# Elastic energy exchange between electrons and a warm gas

**Result.** Maxwellian electrons at temperature $T_e$ collide elastically with Maxwellian atoms at $T_g$. For a constant momentum-transfer frequency $\nu_m$ and to leading order in $m/M$, the mean power lost per electron is

$$P = 3\,\frac{m}{M}\,\nu_m\,k\,(T_e-T_g).$$

## Premises and conventions

- Electron: mass $m$, velocity $\mathbf v$. Atom: mass $M$, velocity $\mathbf V$. Speeds are non-relativistic.
- Collisions are binary and elastic: the internal state of the atom is unchanged. External forces do no work during a collision.
- The differential cross section $d\sigma/d\Omega$ depends on the relative speed $g$ and the scattering angle $\chi$ in the centre-of-mass frame, not on the azimuth $\varphi$.
- Velocities of colliding partners are uncorrelated before the collision. Both distributions are Maxwellian without drift.
- $P>0$ means that electrons lose energy. $k$ is Boltzmann's constant.

With $n_g$ the atom density, define

$$\sigma_m(g)=\int(1-\cos\chi)\,\frac{d\sigma}{d\Omega}\,d\Omega,\qquad \nu_m(g)=n_g\,g\,\sigma_m(g). \tag{1}$$

"Constant $\nu_m$" means that $g\,\sigma_m(g)$ does not depend on $g$.

## Step 1: energy change in one collision

Introduce the relative velocity, the centre-of-mass velocity and the reduced mass:

$$\mathbf g=\mathbf v-\mathbf V,\qquad \mathbf C=\frac{m\mathbf v+M\mathbf V}{m+M},\qquad \mu=\frac{mM}{m+M}.$$

Solving for the electron velocity gives

$$\mathbf v=\mathbf C+\frac{M}{m+M}\,\mathbf g. \tag{2}$$

Let primes mark values after the collision. Momentum conservation gives $\mathbf C'=\mathbf C$. Conservation of kinetic energy then gives $g'=g$. The squares of $\mathbf C$ and $\mathbf g$ therefore cancel in the electron's energy loss, and the cross terms remain:

$$\frac m2\left(v^2-v'^2\right)=\mu\,\mathbf C\cdot(\mathbf g-\mathbf g'). \tag{3}$$

## Step 2: average over scattering angles

Split $\mathbf g'$ into parts along and across $\mathbf g$. The part along $\mathbf g$ is $\mathbf g\cos\chi$. The transverse part averages to zero over $\varphi$, because the cross section does not depend on $\varphi$. Hence

$$\left\langle \frac m2(v^2-v'^2)\right\rangle_\varphi=\mu\,(1-\cos\chi)\,\mathbf C\cdot\mathbf g. \tag{4}$$

An electron meets atoms of velocity $\mathbf V$ and scatters into $d\Omega$ at the rate $n_g\,g\,(d\sigma/d\Omega)\,d\Omega$, weighted by the normalised distribution of $\mathbf V$. Multiply (4) by this rate and integrate over angles. The factor $1-\cos\chi$ turns the cross section into $\sigma_m$. Averaging over both velocities gives

$$P=\mu\,\big\langle \nu_m(g)\,\mathbf C\cdot\mathbf g\big\rangle. \tag{5}$$

## Step 3: average over velocities at constant $\nu_m$

Constant $\nu_m$ comes out of the average. Expand the scalar product:

$$\mathbf C\cdot\mathbf g=\frac{m v^2-M V^2+(M-m)\,\mathbf v\cdot\mathbf V}{m+M}. \tag{6}$$

Three averages are needed.

1. For the electrons, each Cartesian component has variance $kT_e/m$, so $\langle m v^2\rangle=3kT_e$.
2. For the atoms, likewise, $\langle M V^2\rangle=3kT_g$.
3. The velocities are independent and the gas has no drift, so $\langle\mathbf v\cdot\mathbf V\rangle=\langle\mathbf v\rangle\cdot\langle\mathbf V\rangle=0$.

Insert them in (5):

$$P=\frac{mM}{m+M}\,\nu_m\,\frac{3kT_e-3kT_g}{m+M}
=\frac{3mM}{(m+M)^2}\,\nu_m\,k(T_e-T_g). \tag{7}$$

No expansion in the mass ratio has been made up to this point.

## Step 4: light electrons

Write the mass factor as

$$\frac{mM}{(m+M)^2}=\frac mM\left(1+\frac mM\right)^{-2}
=\frac mM\left[1-2\,\frac mM+O\!\left(\frac{m^2}{M^2}\right)\right].$$

For $m\ll M$ the leading term gives

$$\boxed{P=3\,\frac mM\,\nu_m\,k(T_e-T_g)} \tag{8}$$

Form (8) exceeds (7) in magnitude by the factor $(1+m/M)^2$.

Step 4 replaces the mass factor $mM/(m+M)^2$ by $m/M$; the plot shows both against the mass ratio, with $P$ divided by $3\nu_m k(T_e-T_g)$. The curves coincide for light electrons, including the marked ratio for atomic hydrogen, and separate as $m$ approaches $M$. There the full factor passes through its maximum of 1/4 at $m=M$, while the leading term keeps rising.

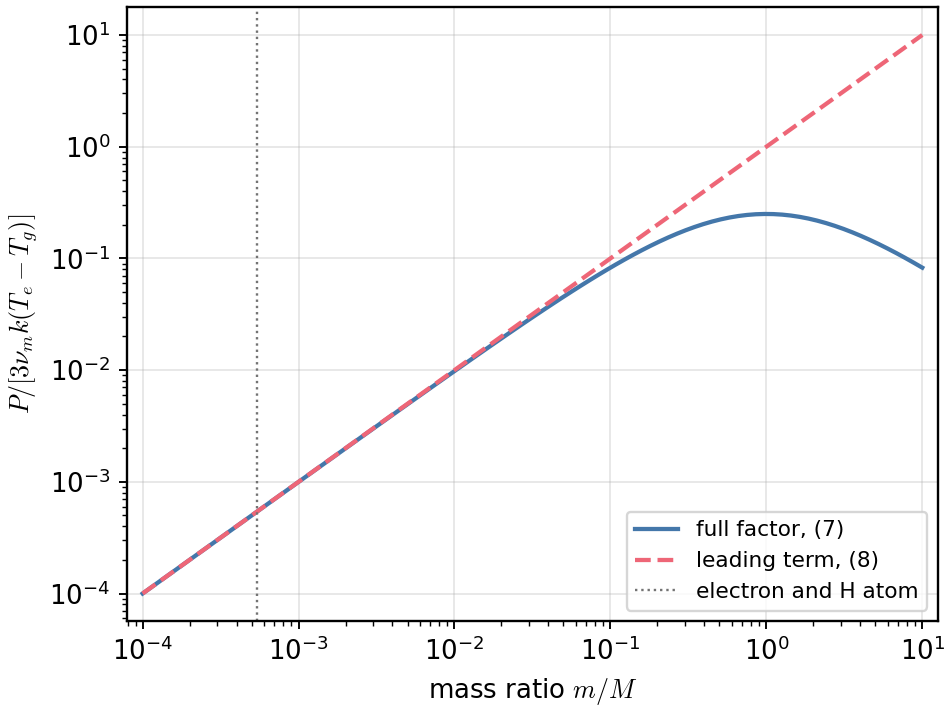

## Reading the result

**Sign.** $P$ vanishes at $T_e=T_g$. For $T_e<T_g$ it is negative: the gas heats the electrons.

**Cold gas.** At $T_g=0$, (8) becomes

$$P=\frac{2m}{M}\,\nu_m\cdot\frac32 kT_e.$$

The loss rate is the fraction $2m/M$ of the mean electron energy per time $1/\nu_m$.

**One electron speed.** Average (6) over the atoms alone, at fixed $\mathbf v$ and constant $\nu_m$:

$$P(v)=\frac{2mM}{(m+M)^2}\,\nu_m\left(\frac{m v^2}{2}-\frac32 kT_g\right).$$

An electron below the mean thermal energy of the atoms gains energy on average; one above it loses energy.

**Relaxation.** Take a uniform plasma with no field, no other collisions and no particle sources or losses. Hold $T_g$ and $\nu_m$ constant. The mean electron energy $\tfrac32kT_e$ then falls at the rate $P$:

$$\frac{dT_e}{dt}=-\frac{T_e-T_g}{\tau},\qquad
\tau=\frac{(m+M)^2}{2mM\,\nu_m}\simeq\frac{M}{2m\,\nu_m}. \tag{9}$$

The solution is $T_e(t)=T_g+[T_e(0)-T_g]\,e^{-t/\tau}$.

## When $\nu_m$ depends on speed

The Maxwellian premise allows (5) to be evaluated for any $\nu_m(g)$ for which the averages converge. Let $s^2$ be the variance of one component of $\mathbf g$:

$$s^2=\frac{kT_e}{m}+\frac{kT_g}{M}.$$

The covariance of the same components of $\mathbf C$ and $\mathbf g$ is

$$\langle C_i g_i\rangle=\frac{m\langle v_i^2\rangle-M\langle V_i^2\rangle}{m+M}=\frac{k(T_e-T_g)}{m+M}.$$

Set $\kappa=\langle C_i g_i\rangle/s^2$ and $\mathbf D=\mathbf C-\kappa\,\mathbf g$. By this choice $\mathbf D$ and $\mathbf g$ are uncorrelated. Both are linear combinations of jointly Gaussian variables, so they are also independent. Since $\langle\mathbf D\rangle=0$,

$$\langle\nu_m\,\mathbf C\cdot\mathbf g\rangle=\kappa\,\langle\nu_m g^2\rangle+\langle\mathbf D\rangle\cdot\langle\nu_m\mathbf g\rangle=\kappa\,\langle\nu_m g^2\rangle.$$

With $\langle g^2\rangle=3s^2$, (5) becomes

$$P=\frac{3mM}{(m+M)^2}\,\nu_E\,k(T_e-T_g),\qquad
\nu_E=\frac{\langle\nu_m(g)\,g^2\rangle}{\langle g^2\rangle}. \tag{10}$$

The temperature difference survives; the frequency becomes an average weighted with $g^2$. Constant $\nu_m$ gives $\nu_E=\nu_m$ and returns (7).

To see the effect of the weighting, let $\sigma_m$ be constant, so that $\nu_m=n_g\sigma_m g$. The relative speed has a Maxwellian distribution with component variance $s^2$, for which

$$\langle g\rangle=2s\sqrt{\frac2\pi},\qquad \langle g^3\rangle=8s^3\sqrt{\frac2\pi}.$$

Therefore

$$\nu_E=n_g\sigma_m\,\frac{\langle g^3\rangle}{3s^2}=\frac43\,n_g\sigma_m\langle g\rangle=\frac43\,\langle\nu_m\rangle.$$

Inserting the plain average $\langle\nu_m\rangle$ in (8) would then miss a factor $4/3$.

## Numerical illustration: electrons in atomic hydrogen

Model: a uniform processing plasma whose neutral gas is atomic hydrogen, treated as an ideal gas. The rate coefficient $K_m=g\,\sigma_m$ is an assumed constant, so the powers and times below belong to the model.

| Quantity | Value |
|---|---|
| Atomic mass $M$ | 1.008 amu |
| Gas pressure $p$ | 1 Pa |
| Gas temperature $T_g$ | 600 K |
| Electron temperature $kT_e$ | 3 eV |
| Electron density $n_e$ | 10¹⁶ m⁻³ |
| Rate coefficient $K_m$ (assumed) | 2 × 10⁻¹³ m³/s |

**Collision frequency.** The ideal-gas law gives $n_g=p/(kT_g)$ = 1.21 × 10²⁰ m⁻³. Then $\nu_m=n_gK_m$ = 2.41 × 10⁷ s⁻¹.

**Mass ratio.** $m/M$ = 5.44 × 10⁻⁴. Form (8) exceeds (7) by 0.109 percent.

**Temperature difference.** $kT_g$ = 0.0517 eV, so $k(T_e-T_g)$ = 2.95 eV. The warmth of the gas lowers the loss by 1.72 percent relative to a gas at $T_g=0$ with the same $\nu_m$.

**Power.** Equation (8) gives $P$ = 1.16 × 10⁵ eV/s per electron. Multiplication by $n_e$ gives the power density passed from the electrons to the gas by elastic collisions: 186 W/m³.

**Relaxation time.** Under the premises of (9), $\tau\simeq M/(2m\nu_m)$ = 3.81 × 10⁻⁵ s, which equals 919 momentum-transfer times $1/\nu_m$.